## Saturation of the lifetime gain from a better cap

A straight metal line of width $w$, height $h$ and length $L$ lies along the $x$ axis. A cap covers its top face, and a liner covers its bottom and its two side faces. Electrons flow from the cathode at $x=0$ to the anode at $x=L$. The current density has magnitude $j$ and the metal has resistivity $\rho$, so the electric field has magnitude $\rho j$. The problems rest on five premises.

1. The temperature $T$ and the field are uniform and constant in time. Each atom occupies a volume $\Omega$.
2. Atoms move along three kinds of path: the cap interface ($k=c$), the grain boundaries ($k=g$) and the liner interface ($k=l$). Path $k$ is a layer with diffusivity $D_k$ and a thickness $\delta_k$ that is small compared with $w$, $h$ and the grain size. The lattice is taken to be immobile.
3. In path $k$ the current pushes an atom toward the anode with the force $Z_k e\rho j$. Here $e$ is the elementary charge, and the effective charge number $Z_k$ is taken to be positive for every path.
4. No atoms enter through the cathode end. A void of zero initial volume is present there at time $t=0$, and the line fails when the void volume reaches a fixed value $wh\ell_F$. The time $t_F$ at which this happens is the growth-limited lifetime.
5. The anode takes up the arriving atoms without building up stress. This condition is called free growth. It is replaced by a blocked anode in Problem 6 and in part of Problem 8.

A prime marks a quantity after a treatment of the cap.

### Problem 1. Drift through parallel paths

Define the drift velocity $v$ as the volume of metal that crosses a section of the line per unit time and unit area. Express $v$ as a sum over the paths, and find the geometric weights of the cap and the liner.

**Solution.** By the Einstein relation, an atom with diffusivity $D_k$ drifts at $D_k/k_BT$ times the force on it. Its velocity in path $k$ is therefore $\mu_k\rho j$, with the mobility

$$\mu_k=\frac{Z_k e D_k}{k_BT}. \tag{1}$$

Mobility here means velocity per unit electric field, so it contains both the diffusivity and the effective charge.

A layer parallel to $x$ with cross-sectional area $A_k$ holds $A_k/\Omega$ atoms per unit length and carries $A_k\mu_k\rho j/\Omega$ atoms per unit time. The paths lie side by side in the same field, so their currents add. Multiplying the sum by $\Omega/wh$ gives

$$v=\rho j\,(a_c+a_g+a_l),\qquad a_k=\phi_k\mu_k , \tag{2}$$

where the weight of a layer parallel to $x$ is $\phi_k=A_k/wh$. The cap layer has area $w\delta_c$ and the liner layer has area $(w+2h)\delta_l$. Hence

$$\phi_c=\frac{\delta_c}{h},\qquad \phi_l=\delta_l\left(\frac1h+\frac2w\right). \tag{3}$$

The share of the atomic flux carried by path $k$ is

$$f_k=\frac{a_k}{a_c+a_g+a_l}. \tag{4}$$

By premise 3 no share is negative, and the shares add up to 1. The field cancels from them. From here on $f$ stands for the cap share $f_c$ before treatment.

### Problem 2. The weight of a grain boundary network

In a wide line, let the grains be columns that run through the full height. Seen from above they are regular hexagons with distance $d$ between opposite sides. Take $w\gg d$ and ignore the incomplete cells at the side faces. Show that atoms do not accumulate at the junctions, and find $\phi_g$ and $f$. Find $\phi_g$ also for a bamboo line, in which every boundary is perpendicular to $x$.

**Solution.** Consider a boundary whose trace makes an angle $\theta$ with the $x$ axis. The component of the force along it is $Z_ge\rho j\cos\theta$, so atoms move along it at $\mu_g\rho j\cos\theta$.

Three boundaries leave each junction, at the angles $\theta_m=\theta+2\pi m/3$ with $m=0,1,2$. For any $\theta$,

$$\sum_{m=0}^{2}\cos\theta_m=0,\qquad \sum_{m=0}^{2}\cos^2\theta_m=\frac32 .$$

The first sum vanishes because three unit vectors at equal angles add to zero. The second follows from $\cos^2\theta_m=(1+\cos2\theta_m)/2$, since the doubled angles are again equally spaced. The net current out of a junction is proportional to the first sum, so nothing accumulates there.

The current through a section of the network then equals its average along the line, and it can be found from the volume average of the $x$ component of the velocity. In a boundary at angle $\theta_m$ this component is $\mu_g\rho j\cos^2\theta_m$. A hexagon has side $d/\sqrt3$ and area $\sqrt3\,d^2/2$. It shares each of its six sides with a neighbour, so it owns one boundary of each of the three directions. The weight is

$$\phi_g=\frac{\delta_g\,d/\sqrt3}{\sqrt3\,d^2/2}\cdot\frac32=\frac{\delta_g}{d}, \tag{5}$$

whatever the orientation of the network. In a bamboo line $\cos\theta=0$ on every boundary, and $\phi_g=0$.

Inserting (3) and (5) into (4) gives, for the wide line,

$$\frac1f=1+\frac hd\,\frac{\delta_g\mu_g}{\delta_c\mu_c}+\left(1+\frac{2h}{w}\right)\frac{\delta_l\mu_l}{\delta_c\mu_c}. \tag{6}$$

The cap share falls when the grains become smaller or the line becomes taller. The width enters through the liner term and drops out as $h/w\to0$.

### Problem 3. Lifetime and gain

Find the lifetime in free growth. A new cap then multiplies the mobility of the cap path by a factor $r\ge0$. It leaves the other mobilities, the weights, the field, the temperature and $\ell_F$ unchanged. For $0<f<1$, find the gain $G=t_F'/t_F$.

**Solution.** Write the void volume as $wh\ell$, which defines the void length $\ell$. Metal leaves the cathode region at the volume rate $whv$, and by premise 4 none replaces it. Thus $d\ell/dt=v$. In free growth $v$ is constant, so $\ell=vt$ and

$$t_F=\frac{\ell_F}{v}=\frac{\ell_F}{\rho j\,(a_c+a_g+a_l)}. \tag{7}$$

Before treatment the cap contributes $fv$ to the drift velocity and the other paths contribute $(1-f)v$. The treatment multiplies the first part by $r$ and leaves the second as it was:

$$v'=\big[\,fr+(1-f)\,\big]\,v .$$

The length $\ell_F$ cancels from the ratio of lifetimes, so $G=v/v'$, or

$$\boxed{\,G=\frac{1}{1-f(1-r)}\,} \tag{8}$$

An unchanged cap, $r=1$, gives $G=1$. A slower cap path, $r<1$, gives $G>1$, and a faster one gives $G<1$. The derivation uses no property that singles out the cap, so (8) also gives the gain from changing any other path, with that path's share in place of $f$.

### Problem 4. The ceiling and the approach to it

(a) Find the largest gain that a change of the cap can give. (b) Find the cap share $f'$ after treatment, and relate it to the fraction of the largest gain that has been reached. (c) Find the $r$ needed to reach a given fraction $\eta$. (d) Find the gain from a second treatment.

**Solution.** (a) Differentiating (8) gives $dG/dr=-fG^2<0$. The gain is therefore largest at the smallest allowed value, $r=0$:

$$\boxed{\,G\le G_\infty=\frac{1}{1-f}=1+\frac{a_c}{a_g+a_l}\,} \tag{9}$$

Equality requires an immobile cap path. The longest attainable lifetime is

$$G_\infty t_F=\frac{\ell_F}{\rho j\,(a_g+a_l)},$$

which contains no property of the cap and is set by the remaining paths. For the wide line, dropping $a_l\ge0$ from (9) gives a bound in terms of the grain size:

$$G_\infty\le1+\frac dh\,\frac{\delta_c\mu_c}{\delta_g\mu_g}.$$

For $0<r<1$ the gain is also smaller than the factor $1/r$ by which the cap path was slowed, because $1/G-r=(1-f)(1-r)>0$.

(b) The treated cap contributes $frv$ to the new total $v'$, so

$$f'=\frac{fr}{1-f+fr},\qquad \frac{G}{G_\infty}=\frac{1-f}{1-f+fr}=1-f'. \tag{10}$$

The fraction of the ceiling that has been reached equals the share of the flux that now runs through the other paths. The same quantity fixes the sensitivity to a further change of the cap:

$$-\frac{d\ln G}{d\ln r}=frG=f'. \tag{11}$$

As $r\to0$ the cap share $f'$ tends to zero, and so does the relative gain bought by a further relative reduction of $r$. This is the saturation of the gain.

(c) Setting $G/G_\infty=\eta$ in (10) and solving for $r$ gives

$$r_\eta=\frac{1-f}{f}\,\frac{1-\eta}{\eta}. \tag{12}$$

This value lies between 0 and 1 for $1-f<\eta<1$. Half of the ceiling is reached at $r=(1-f)/f$, where the cap carries as much as the other paths together. The closer $f$ is to 1, the higher the ceiling and the smaller the $r$ needed to approach it.

(d) A second treatment with factor $r_2$ acts on a line whose cap share is $f'$. Its gain is $G_2=1/[1-f'(1-r_2)]$. From (10), $(1-f')/G=1-f$ and $f'/G=fr$, so

$$GG_2=\frac{1}{1-f+f\,r\,r_2}.$$

Two treatments act as one with the factor $rr_2$. No sequence of cap treatments passes the ceiling of the original line.

### Problem 5. What lifetimes reveal about the paths

Assume free growth. (a) What does a single gain $G>1$ imply about $f$ and $r$? (b) How can lines with different grain sizes separate the two? (c) How does the gain change if the treatment also multiplies the mobilities of both other paths by $s>0$ and the field by $p>0$?

**Solution.** (a) Equation (8) can be written as

$$f(1-r)=1-\frac1G , \tag{13}$$

so one gain fixes a product and not its factors. Since $r\ge0$, the cap share obeys $f\ge1-1/G$. Since $f<1$, the mobility factor obeys $r<1/G$. A given gain is thus compatible with an immobile cap path that had the share $1-1/G$, and also with a factor $r$ close to $1/G$ on a line with $f$ close to 1.

(b) Take wide lines with the same cross-section, field, temperature and $\ell_F$. Equations (5) and (7) give

$$\frac1{t_F}=\frac{\rho j}{\ell_F}\left(a_c+a_l+\frac{\delta_g\mu_g}{d}\right),\qquad \frac1{t_F'}=\frac{\rho j}{\ell_F}\left(ra_c+a_l+\frac{\delta_g\mu_g}{d}\right).$$

As functions of $1/d$ these are two parallel straight lines. The ratio of their intercepts is

$$\frac{ra_c+a_l}{a_c+a_l}=r+(1-r)\frac{a_l}{a_c+a_l}.$$

For $r<1$ this ratio is an upper bound on $r$. If the liner path is immobile it equals $r$, and (13) then gives $f$ for each grain size.

(c) The new drift velocity is $v'=p\,[fr+(1-f)s]\,v$, so

$$G=\frac{1}{p\,[\,fr+(1-f)s\,]}\le\frac{1}{ps\,(1-f)}. \tag{14}$$

In free growth at fixed $\ell_F$, a gain above $1/(1-f)$ therefore requires $ps<1$. Such a treatment has reduced the drift along the remaining paths as well.

### Problem 6. A blocked anode

Replace premise 5 by an anode that lets no atoms pass. Let the line carry a hydrostatic stress $\sigma(x,t)$, positive in tension, uniform over each section and slowly varying on the scale of a grain. Adding a fraction $\Delta N/N$ of atoms to a slice changes its stress by $-B\,\Delta N/N$, with a constant modulus $B$. The diffusivities do not depend on stress. The stress is zero at $t=0$ and stays zero at the void, whose surface is kept at $x=0$ on the premise $\ell\ll L$. Find $\ell(t)$, and decide when (8) and (9) still hold.

**Solution.** The stress adds $-\Omega\sigma$ to the chemical potential of an atom, and hence $\Omega\,\partial\sigma/\partial x$ to the force in every path. This force points along $x$, so the weights $\phi_k$ apply to it unchanged. The volume flux per unit area becomes

$$u=\frac{\bar D\,\Omega}{k_BT}\left(\gamma+\frac{\partial\sigma}{\partial x}\right),\qquad \gamma=\frac{\bar Ze\rho j}{\Omega},$$

with

$$\bar D=\sum_k\phi_kD_k,\qquad \bar Z=\frac{1}{\bar D}\sum_k\phi_kZ_kD_k .$$

Without a stress gradient $u$ reduces to the $v$ of (2). A slice loses atoms at the fractional rate $\partial u/\partial x$, so $\partial\sigma/\partial t=B\,\partial u/\partial x$, or

$$\frac{\partial\sigma}{\partial t}=\kappa\,\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{\bar DB\Omega}{k_BT}. \tag{15}$$

The boundary conditions are $\sigma=0$ at $x=0$ and $\partial\sigma/\partial x=-\gamma$ at $x=L$. The steady solution is $\sigma=-\gamma x$.

Put $\xi=x/L$ and $\tau=\kappa t/L^2$. The departure from the steady solution is a sum of modes $\sin\lambda_n\xi$ with $\lambda_n=(n+\tfrac12)\pi$, each decaying as $e^{-\lambda_n^2\tau}$. Its initial value is $\gamma L\xi$, and $2\int_0^1\xi\sin\lambda_n\xi\,d\xi=2(-1)^n/\lambda_n^2$. Therefore

$$\sigma=\gamma L\left[-\xi+2\sum_{n=0}^{\infty}\frac{(-1)^n}{\lambda_n^2}\,\sin(\lambda_n\xi)\,e^{-\lambda_n^2\tau}\right].$$

The atoms that left the void are stored in the line, so $\ell=-B^{-1}\int_0^L\sigma\,dx$. With $\int_0^1\sin\lambda_n\xi\,d\xi=1/\lambda_n$ this gives

$$\ell=\ell_sS(\tau),\qquad \ell_s=\frac{\gamma L^2}{2B},\qquad S(\tau)=1-4\sum_{n=0}^{\infty}\frac{(-1)^n}{\lambda_n^3}\,e^{-\lambda_n^2\tau}. \tag{16}$$

The flux $u$ obeys the same diffusion equation as $\sigma$. It starts at $v$, vanishes at the anode and has zero slope at the cathode, so by the maximum principle it stays positive at the cathode. Hence $S$ rises monotonically from 0 toward 1. The line fails if $\ell_F<\ell_s$, and its lifetime is then

$$t_F=\frac{L^2}{\kappa}\,S^{-1}\!\left(\frac{\ell_F}{\ell_s}\right), \tag{17}$$

where $S^{-1}$ is the inverse function. Three cases follow.

*Long line.* As $L\to\infty$, the ratio $\ell_F/\ell_s$ tends to zero and failure occurs at $\tau\to0$. The Leibniz series gives the initial slope $dS/d\tau=4\sum_n(-1)^n/\lambda_n=2$. Then $\ell=\gamma\kappa t/B=vt$, which is free growth. Equations (8) and (9) hold in this limit for any positive $Z_k$.

*Equal effective charges.* Let all paths have the same $Z_k$, and let the treatment multiply $D_c$ by $r$. Then $\bar Z$ and $\ell_s$ do not change. The cap share is $f=\phi_cD_c/\bar D$, so $\kappa$ is multiplied by $1-f+fr$. By (17), equations (8) and (9) hold at every length for which the line fails.

*Unequal effective charges.* Let both other paths have the effective charge $Z_o<Z_c$. Then

$$\bar Z=Z_o+(Z_c-Z_o)\,\frac{\phi_cD_c}{\bar D},$$

and lowering $D_c$ lowers $\bar Z$. Since $\ell_s\propto\bar ZL^2$, there is a range of lengths in which $\ell_s'<\ell_F<\ell_s$. Such a line fails before treatment, while after treatment its void stops short of the failure size. The ceiling (9) therefore does not extend to every blocked line with unequal effective charges.

### Problem 7. Dependence on temperature

Return to free growth. Let $D_k=D_{0k}e^{-\beta E_k}$ with $\beta=1/k_BT$, and let $D_{0k}$, $E_k$, $Z_k$, the weights and $\ell_F$ be independent of temperature. Define the apparent activation energy as $E_a=d\ln(t_F\rho j/T)/d\beta$. Find $E_a$ and the temperature dependence of the ceiling. Then find $E_a'$ for a treatment that raises $E_c$ by $\Delta E$ at fixed $D_{0c}$ and $Z_c$.

**Solution.** By (1) and (7), $t_F\rho j/T$ is inversely proportional to $\sum_k\phi_kZ_kD_{0k}e^{-\beta E_k}$. The logarithmic derivative weights each $E_k$ with its share of the flux:

$$E_a=\sum_kf_kE_k=fE_c+(1-f)E_o,\qquad E_o=\frac{a_gE_g+a_lE_l}{a_g+a_l}. \tag{18}$$

Here $E_o$ is the apparent activation energy of a line with an immobile cap path. The ceiling is the ratio of that line's lifetime to the original one, so

$$\frac{d\ln G_\infty}{d\beta}=E_o-E_a=f\,(E_o-E_c). \tag{19}$$

Cooling raises the ceiling if $E_c<E_o$ and lowers it if $E_c>E_o$.

The treatment gives $r=e^{-\beta\Delta E}$, and (18) applied to the treated line gives

$$E_a'=E_o+f'\,(E_c+\Delta E-E_o). \tag{20}$$

By (10), $f'\le e^{-\beta\Delta E}f/(1-f)$, so the last term of (20) vanishes as $\Delta E\to\infty$. The apparent activation energy saturates along with the gain, at the value set by the remaining paths.

### Problem 8. A wide Cu line with a CuSiN treated surface

A Cu line has $w$ = 2000 nm, $h$ = 100 nm and columnar grains with $d$ = 100 nm, so that 20 grains span its width. It is stressed at $T$ = 573 K with $j$ = 10¹⁰ A/m². The following parameters are assumed. They define a model of the line, and all results below belong to that model.

| Assumed parameter | Value |
|---|---|
| Layer thickness $\delta_k$, all paths | 0.5 nm |
| Effective charge number $Z_k$, all paths | 2 |
| Prefactor $D_{0k}$, all paths | 10⁻⁷ m²/s |
| $E_c$, untreated cap | 0.85 eV |
| $E_g$, grain boundaries | 0.90 eV |
| $E_l$, liner | 1.20 eV |
| Resistivity $\rho$ at the stress temperature | 4 × 10⁻⁸ Ω m |
| Atomic volume $\Omega$ | 0.012 nm³ |
| Void length at failure $\ell_F$ | 100 nm |

The CuSiN treatment is represented by an assumed rise of $E_c$ by $\Delta E$ = 0.20 eV, with everything else unchanged.

(a) Find the flux shares and the lifetime before treatment. (b) Find the gain, its ceiling and the apparent activation energies. (c) Repeat the gain calculation at 378 K, and for a bamboo line of width 100 nm at 573 K. (d) Find the effect of a blocked anode for lengths of 200 µm and 60 µm. (e) Compare further work on the cap with a change of grain size.

**Solution.** (a) Equations (3) and (5) give $\phi_c$ = 0.00500, $\phi_g$ = 0.00500 and $\phi_l$ = 0.00550. With the mobilities (1), the shares (4) are $f$ = 0.733 for the cap, $f_g$ = 0.266 for the grain boundaries and $f_l$ = 6.73 × 10⁻⁴ for the liner. The drift velocity (2) is 1.33 nm per hour, and the lifetime (7) is 75.2 hours.

(b) The treatment gives $r=e^{-\Delta E/k_BT}$ = 0.0174, so it slows the cap path by a factor of 57.4. Equations (8) and (9) give

$G$ = 3.57 and $G_\infty$ = 3.75.

The lifetime rises to 269 hours, and an immobile cap path would give 282 hours. By (10) the cap share has fallen to $f'$ = 0.0456, so the line has reached 95.4 % of its ceiling. The grain boundaries now carry the share $f_g'$ = 0.952. By (12), nine tenths of the ceiling would already have been reached at $r$ = 0.0405.

Equations (18) and (20) give $E_a$ = 0.864 eV before treatment and $E_a'$ = 0.908 eV after it. The second value lies closer to that of the remaining paths, $E_o$ = 0.901 eV, than to the 1.05 eV of the treated cap.

(c) The field cancels from $f$ and $r$, so the resistivity at the lower temperature is not needed. For the bamboo line $\phi_g=0$, and $\phi_l$ follows from (3) with the smaller width and the same height.

| Quantity | Wide, 573 K | Wide, 378 K | Bamboo, 573 K |
|---|---|---|---|
| $f$ | 0.7330 | 0.8227 | 0.9975 |
| $r$ | 0.0174 | 0.00216 | 0.0174 |
| $G$ | 3.57 | 5.58 | 50.3 |
| $G_\infty$ | 3.75 | 5.64 | 400 |
| $f'$ | 0.0456 | 0.00990 | 0.874 |

The ceiling of the wide line is higher at the lower temperature, as (19) requires for $E_c<E_o$. The same treatment gives the bamboo line more than ten times the gain of the wide line. In the bamboo line the treated cap still carries more than half of the flux, so by (10) that line has reached less than half of its ceiling.

The approach of the gain (8) to the ceiling (9) is plotted against $r$ for the wide line and the bamboo line, both at 573 K with their untreated cap shares $f$ held fixed. As $r$ falls, each curve levels off at its own ceiling, 3.75 for the wide line and 400 for the bamboo line. At the CuSiN value $r$ = 0.0174, marked by the vertical line, the wide line is almost saturated, while the gain of the bamboo line still grows nearly as $1/r$.

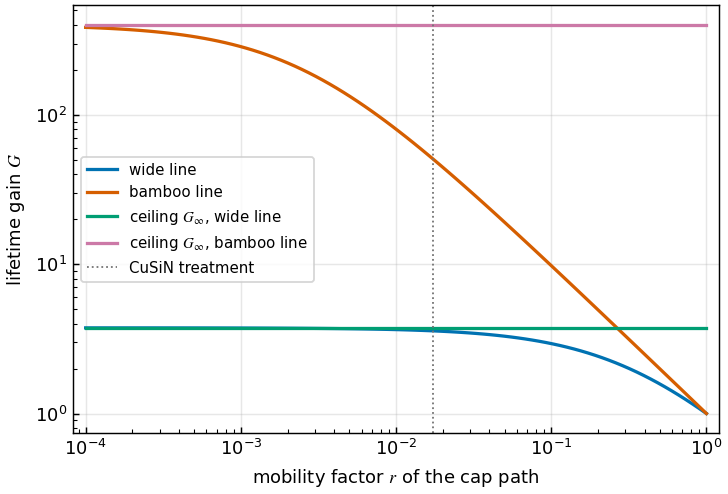

(d) Assume a rigid enclosure and an elastic metal, so that $B$ is the bulk modulus. In a cubic crystal, equal strains $\varepsilon$ along the three axes give the hydrostatic stress $(C_{11}+2C_{12})\varepsilon$ and the volume strain $3\varepsilon$. Hence $B=(C_{11}+2C_{12})/3$, whatever the orientation of the grains. The compiled room-temperature values for Cu (listed by Blaschke) are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa. Assuming that they hold at the stress temperature gives $B$ = 137 GPa.

For $L$ = 200 µm, equation (16) gives $\ell_s$ = 1560 nm. The lifetime (17) exceeds the free-growth value by a fraction of 1.6 × 10⁻⁵.

For $L$ = 60 µm, the limiting void length is $\ell_s$ = 140 nm, which is still above $\ell_F$. The lifetimes are now 109 hours before treatment and 391 hours after it. The back stress lengthens both by the factor 1.45, because the model has equal effective charges, and the gain remains 3.57.

(e) On the treated wide line in free growth at 573 K, all further improvements of the cap together can multiply the lifetime by at most $1/(1-f')$ = 1.05. Doubling the grain size halves $a_g$. Equation (8), applied to the grain boundaries with the share $f_g'$ and the factor $1/2$, then gives a further gain of 1.91.

A target gain of $G_t$ = 5 from the cap lies above the ceiling of this line, so no value of $r$ achieves it. With the present $r$, equation (13) requires the untreated line to have the cap share $f_t=(1-1/G_t)/(1-r)$ = 0.814. Solving (4) and (5) for the grain size gives

$$d_t=\frac{\delta_g\mu_g}{a_c(1-f_t)/f_t-a_l},$$

or $d_t$ = 160 nm. With grains of that size the CuSiN treatment multiplies the lifetime of the model line by 5. With the original grains of 100 nm it multiplies the lifetime by 3.57, and the grain boundaries and the liner hold the gain from any cap to at most 3.75.